Student: A photoelectron travels away from the sample. Its final state should then be a scattering state with outgoing scattered waves, started by a plane wave along the detection direction. Why use the state with incoming ones?

Lecturer: Let us not choose a final state at all. We calculate the wave that light produces at the detector, and read off which state appears.

Premises first. The electrons are independent, spin is a spectator, and there is no magnetic field in the unperturbed problem. The one-electron Hamiltonian is H = −ħ²∇²/2m + V(r). The potential V is real, local, bounded, and zero outside a bounded sample. The vacuum level is the zero of energy. The initial orbital i is a normalised bound eigenstate of H with energy E_i < 0.

The light acts to first order through

Δ exp(−iωt) + Δ† exp(iωt), ħω = hν.

With vector potential A₀ exp(−iωt) + complex conjugate and electron charge −e, Δ = (e/2m)(A₀·p + p·A₀). The amplitude A₀ is smooth and bounded, with bounded derivatives. Finally, E = E_i + hν is positive.

Student: Then write the first-order wave.

Lecturer: Switch the light on slowly, with a factor exp(ηt/ħ), η > 0. The absorption part of the first-order wave has the form χ(r) exp(−iEt/ħ + ηt/ħ). Inserting it into the time-dependent Schrödinger equation gives

(E + iη − H) χ = Δ i ≡ S. (1)

The solution is χ = G S, where G is the inverse of E + iη − H. Letting η go to zero from above gives the retarded Green function.

Student: You dropped the term with Δ†.

Lecturer: It drives a wave at energy E_i − hν, which is negative. In vacuum that wave decays exponentially with distance, so it brings no current to a distant detector.

Student: At positive energy, how do we get G without solving the whole crystal?

Lecturer: We need it with one point far away. Start in vacuum, with k = √(2mE)/ħ. The free retarded Green function is

G₀(r, r′) = −(m/2πħ²) exp(ik|r − r′|)/|r − r′|.

Away from r′ it satisfies the free equation. Around r′ the flux of its gradient supplies the unit delta function. The sign +ik follows from η > 0: the wave number then has a small positive imaginary part, and the wave must decay at infinity.

Put the detector at r = r n, with n a unit vector, and define K = k n. For fixed r′,

|r − r′| → r − n·r′ as r → ∞.

In the denominator r suffices, but in the phase we must keep n·r′. Hence

G₀(r, r′) → −(m/2πħ²) [exp(ikr)/r] exp(−iK·r′). (2)

Student: There is a minus sign in front of K already, and nothing has been time-reversed.

Lecturer: Precisely the point to watch. The minus sign comes from the path length: moving the source towards the detector shortens the path. Now add the sample. From the definition of the two inverses,

G = G₀ + G₀ V G. (3)

To check it, multiply from the left by E + iη − H₀, where H₀ = H − V. The result is (E + iη − H₀)G = 1 + VG, which is the defining equation of G.

In (3) the left-hand factor G₀ is the one that reaches the detector. Applying (2) to both terms gives

G(r, r′) → −(m/2πħ²) [exp(ikr)/r] B(r′), (4)

B(r′) = exp(−iK·r′) + ∫ d³r″ exp(−iK·r″) V(r″) G(r″, r′).

Student: B looks like a scattering state, but the arguments of G are in the wrong order. The wave should start at r″, where V acts, and end at r′.

Lecturer: So we must prove that they may be exchanged. Take two localised sources S₁ and S₂, and let χ₁ = G S₁ and χ₂ = G S₂ at η > 0. Both waves are square-integrable. Since H contains a Laplacian and a local potential, integration by parts without any complex conjugation gives

∫ χ₂ (E + iη − H) χ₁ d³r = ∫ χ₁ (E + iη − H) χ₂ d³r.

By (1), this says ∫ χ₂ S₁ d³r = ∫ χ₁ S₂ d³r. The two sources are arbitrary, so

G(r″, r′) = G(r′, r″). (5)

The equality survives the limit η → 0. This is reciprocity: interchanging source and observation point leaves the wave unchanged.

Using (5),

B(r′) = exp(−iK·r′) + ∫ d³r″ G(r′, r″) V(r″) exp(−iK·r″).

That is the Lippmann–Schwinger solution for an incident plane wave exp(−iK·r), with outgoing scattered waves. It is the state of low-energy electron diffraction, LEED, for a beam incident along −K. Call it L(−K, r).

Student: So the beam comes from the detector towards the sample.

Lecturer: Yes. Insert (4) into χ = G S. The source decays exponentially because i is bound, so the integral over r′ converges, and

χ(r) → −(m/2πħ²) [exp(ikr)/r] M_i(K), (6)

M_i(K) = ∫ L(−K, r′) (Δ i)(r′) d³r′.

There is no complex conjugate on L. A bracket ⟨φ|Δ|i⟩ conjugates its left-hand function, so we define

φ⁻(K, r) = [L(−K, r)]*, M_i(K) = ⟨φ⁻(K)|Δ|i⟩. (7)

For a real, spin-independent H, complex conjugation is time reversal. Thus φ⁻ solves the same Schrödinger equation at the same E. Conjugation turns the incident wave exp(−iK·r) into exp(iK·r), and every outgoing exp(ikr)/r into an incoming exp(−ikr)/r.

Student: And there is my objection. Nobody sends spherical waves into the sample.

Lecturer: Look at which function arrives at the detector. It is χ in (6), and it contains exp(ikr)/r alone. The function φ⁻ enters through an overlap with S, at the place where the electron is released. There its conjugate, L, weighs each point of the source by the amplitude with which that point feeds the detector.

Student: Now the current, with its factor of k.

Lecturer: The radial probability current is (ħ/m) Im(χ* ∂χ/∂r). For exp(ikr)/r, Im(χ* ∂χ/∂r) equals k/r². An area r² dΩ therefore collects the rate

dΓ_i/dΩ = (ħk/m)(m/2πħ²)² |M_i|² = (mk/4π²ħ³) |M_i(K)|². (8)

Student: Does the golden rule give the same factor? It contains a density of states instead of a flux.

Lecturer: With plane waves of unit amplitude, the number of states per volume is k² dk dΩ/(2π)³, and dE/dk = ħ²k/m. The golden rule gives

(2π/ħ) |M_i|² k²/(2π)³ · m/(ħ²k) = (mk/4π²ħ³) |M_i|².

The factors coincide. Each occupied orbital contributes at its own energy E_i + hν, and for independent electrons the rates add. Hence

d²Γ/(dE dΩ) = (mk/4π²ħ³) Σ_i |⟨φ⁻(K)|Δ|i⟩|² δ(E − E_i − hν). (9)

Multiplication by e turns the electron rate into the magnitude of the electric current. So dI/(dE dΩ) is proportional to k times the sum, provided that the incident part of L has unit amplitude.

Student: Graphene is a sheet, and an ideal sheet is not a bounded sample. Can I still use this?

Lecturer: We repeat the argument for its geometry. Place the sheet at z = 0, with vacuum on both sides and periodic boundary conditions over an area F. Put the detector at large positive z and consider normal emission from an orbital with zero parallel wave vector.

Expand the wave in two in-plane functions. The first is the constant 1/√F. The second is the sum of the six plane waves with the shortest reciprocal vectors, of length Q, divided by √(6F). We take a sheet with sixfold symmetry, so this sum is the symmetric combination. It is real, because each vector occurs together with its negative. Keeping two functions is a premise of the model.

Let ψ₀(z) and ψ₁(z) be their coefficients. For energies 0 < E < ħ²Q²/2m the first channel is open, with wave number k. The second is closed, with decay constant κ = √(Q² − k²).

Student: What replaces the spherical wave?

Lecturer: In the open channel,

G₀(z, z′) = (m/iħ²k) exp(ik|z − z′|).

For a detector above the source this is (m/iħ²k) exp(ikz) exp(−ikz′), again with the minus sign at the source. In the closed channel the free Green function decays and carries no current to the detector. Equation (3) still holds with V a real symmetric 2 × 2 matrix, and the proof of (5) now exchanges the channel labels together with the positions. Therefore

χ₀(z) → (m/iħ²k) exp(ikz) M₁, M₁ = ∫ (L₀S₀ + L₁S₁) dz. (10)

Here L₀ and L₁ are the two components of the LEED state with incident wave exp(−ikz), and S₀ and S₁ are those of the source.

Student: The current from (10) is (m/ħ³k)|M₁|². The factor k has moved to the denominator!

Lecturer: Because this rate belongs to one parallel wave vector. There are F/4π² such vectors per unit area of wave-vector space. Near normal emission and at fixed E, a solid angle dΩ covers k² dΩ of that area. A wave of unit amplitude is √F times our first basis function, so |M|² = F|M₁|². Together,

(m/ħ³k) |M₁|² · F k²/4π² = (mk/4π²ħ³) |M|².

That restores (8).

Student: Now show me a scattering resonance.

Lecturer: Take a model sheet whose potential acts at z = 0:

ψ₀″ + k²ψ₀ = −2δ(z)(aψ₀ + cψ₁),
ψ₁″ − κ²ψ₁ = −2δ(z)(cψ₀ + bψ₁).

The real constants a, b and c are inverse lengths, with b > 0 and c ≠ 0. For c = 0 the second channel has a bound state exp(−b|z|) at κ = b. It lies at positive energy if b < Q. The coupling c lets it decay into the open channel, which makes it a resonance.

For the beam from above, try

L₀ = exp(−ikz) + ρ exp(ik|z|), L₁ = s exp(−κ|z|).

The delta functions fix the jumps of slope at z = 0:

ikρ = −a(1 + ρ) − cs, κs = c(1 + ρ) + bs.

Solving these two equations gives, with D = (κ − b)(a + ik) + c²,

ρ = −[a(κ − b) + c²]/D, s = ikc/D, 1 + ρ = ik(κ − b)/D. (11)

D has no zero for k > 0: its imaginary part vanishes at κ = b, where its real part is c². At κ = b the transmitted amplitude 1 + ρ is zero, and the reflection is total.

Student: Would my original choice, the outgoing state for a beam along +K, fail here?

Lecturer: Place a source in the open channel, below the sheet. At κ = b the sheet reflects everything in that channel, so nothing from this source reaches the detector above. The LEED state from above agrees: below the sheet L₀ = (1 + ρ) exp(−ikz) = 0. Your state has exp(ikz) − exp(−ikz) = 2i sin kz there. It would predict emission from a source whose overlap with sin kz is nonzero.

Student: Now take an orbital of the sheet itself.

Lecturer: Let it be odd in z, like a π orbital. I prescribe its shape instead of solving for it, so equation (1) becomes a premise of the model. Its two components are f(z) and w f(z), up to normalisation, with f = z exp(−q|z|). The light has a uniform field along z, so Δ is proportional to d/dz. Apart from a common constant,

S₀ = (1 − q|z|) exp(−q|z|), S₁ = w S₀.

Student: This source is even and real. If I mirror the sheet, your beam turns into mine.

Lecturer: Well spotted. For this source your overlap is the complex conjugate of M₁, and the intensities agree. The source below the sheet has no such symmetry, and it decides between the two states.

Three integrals over all z remain:

J_c = ∫ cos(kz) S₀ dz = 4qk²/(q² + k²)²,
J_s = ∫ sin(k|z|) S₀ dz = 2k(k² − q²)/(q² + k²)²,
J_κ = ∫ exp(−κ|z|) S₀ dz = 2κ/(q + κ)².

With (10) and (11), M₁ = J_c + ρ(J_c + iJ_s) + wsJ_κ, or

M₁ = i[(κ − b)(kJ_c − aJ_s) + c(kwJ_κ − cJ_s)]/D. (12)

At κ = b this reduces to M₁ = i(kwJ_κ/c − J_s). A plane-wave final state would give J_c.

Student: Put in numbers.

Lecturer: All parameters are assumed values for a graphene-like model sheet. The lattice constant is 2.5 Å, and for a hexagonal lattice Q = 4π/(√3 × lattice constant) = 2.90 Å⁻¹. The sheet has a = 1.0 Å⁻¹, b = 0.5 Å⁻¹ and c = 0.3 Å⁻¹. The orbital has q = 1.5 Å⁻¹ and w = 0.5, and lies 12 eV below the vacuum level.

The closed channel opens at ħ²Q²/2m = 32.09 eV. Total reflection, κ = b, occurs at

E = ħ²(Q² − b²)/2m = 31.14 eV,

which a photon energy of 43.14 eV reaches. There k = 2.86 Å⁻¹, and the intensity relative to a plane-wave final state is

|M₁|²/J_c² = 3.80.

Student: So the resonance brightens the emission, although it blocks transmission.

Lecturer: At this energy, for this source, yes: the closed-channel part of the LEED state overlaps the orbital's second component. Now set the bracket in (12) to zero. It has a root at κ = 0.427 Å⁻¹, or E = 31.39 eV. That is 0.26 eV above total reflection. At a photon energy of 43.39 eV the open-channel and closed-channel contributions cancel, and the model sheet emits nothing along its normal from this orbital.

The intensity relative to a plane-wave final state, |M₁|²/J_c², is plotted against the electron energy E, with a = 1.0 Å⁻¹, b = 0.5 Å⁻¹, c = 0.3 Å⁻¹, q = 1.5 Å⁻¹, w = 0.5 and the lattice constant held fixed. It peaks close to total reflection, drops to zero just above it, and then rises again towards the opening of the closed channel.

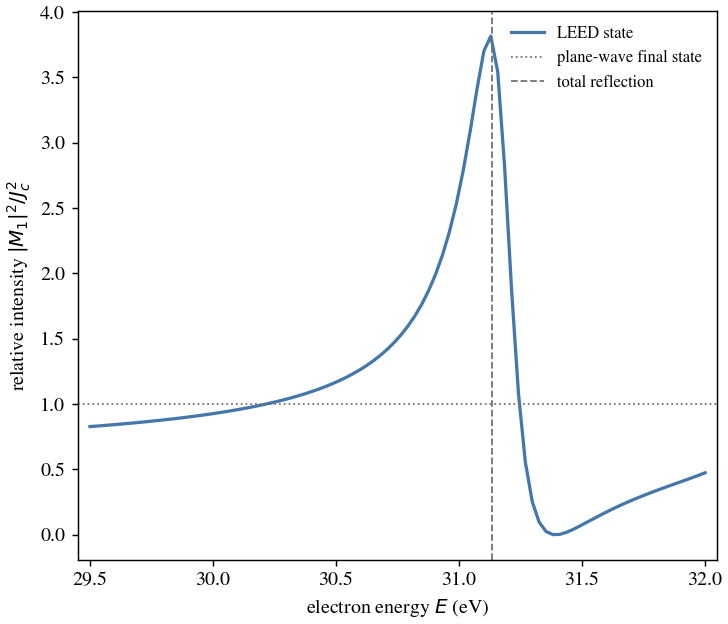

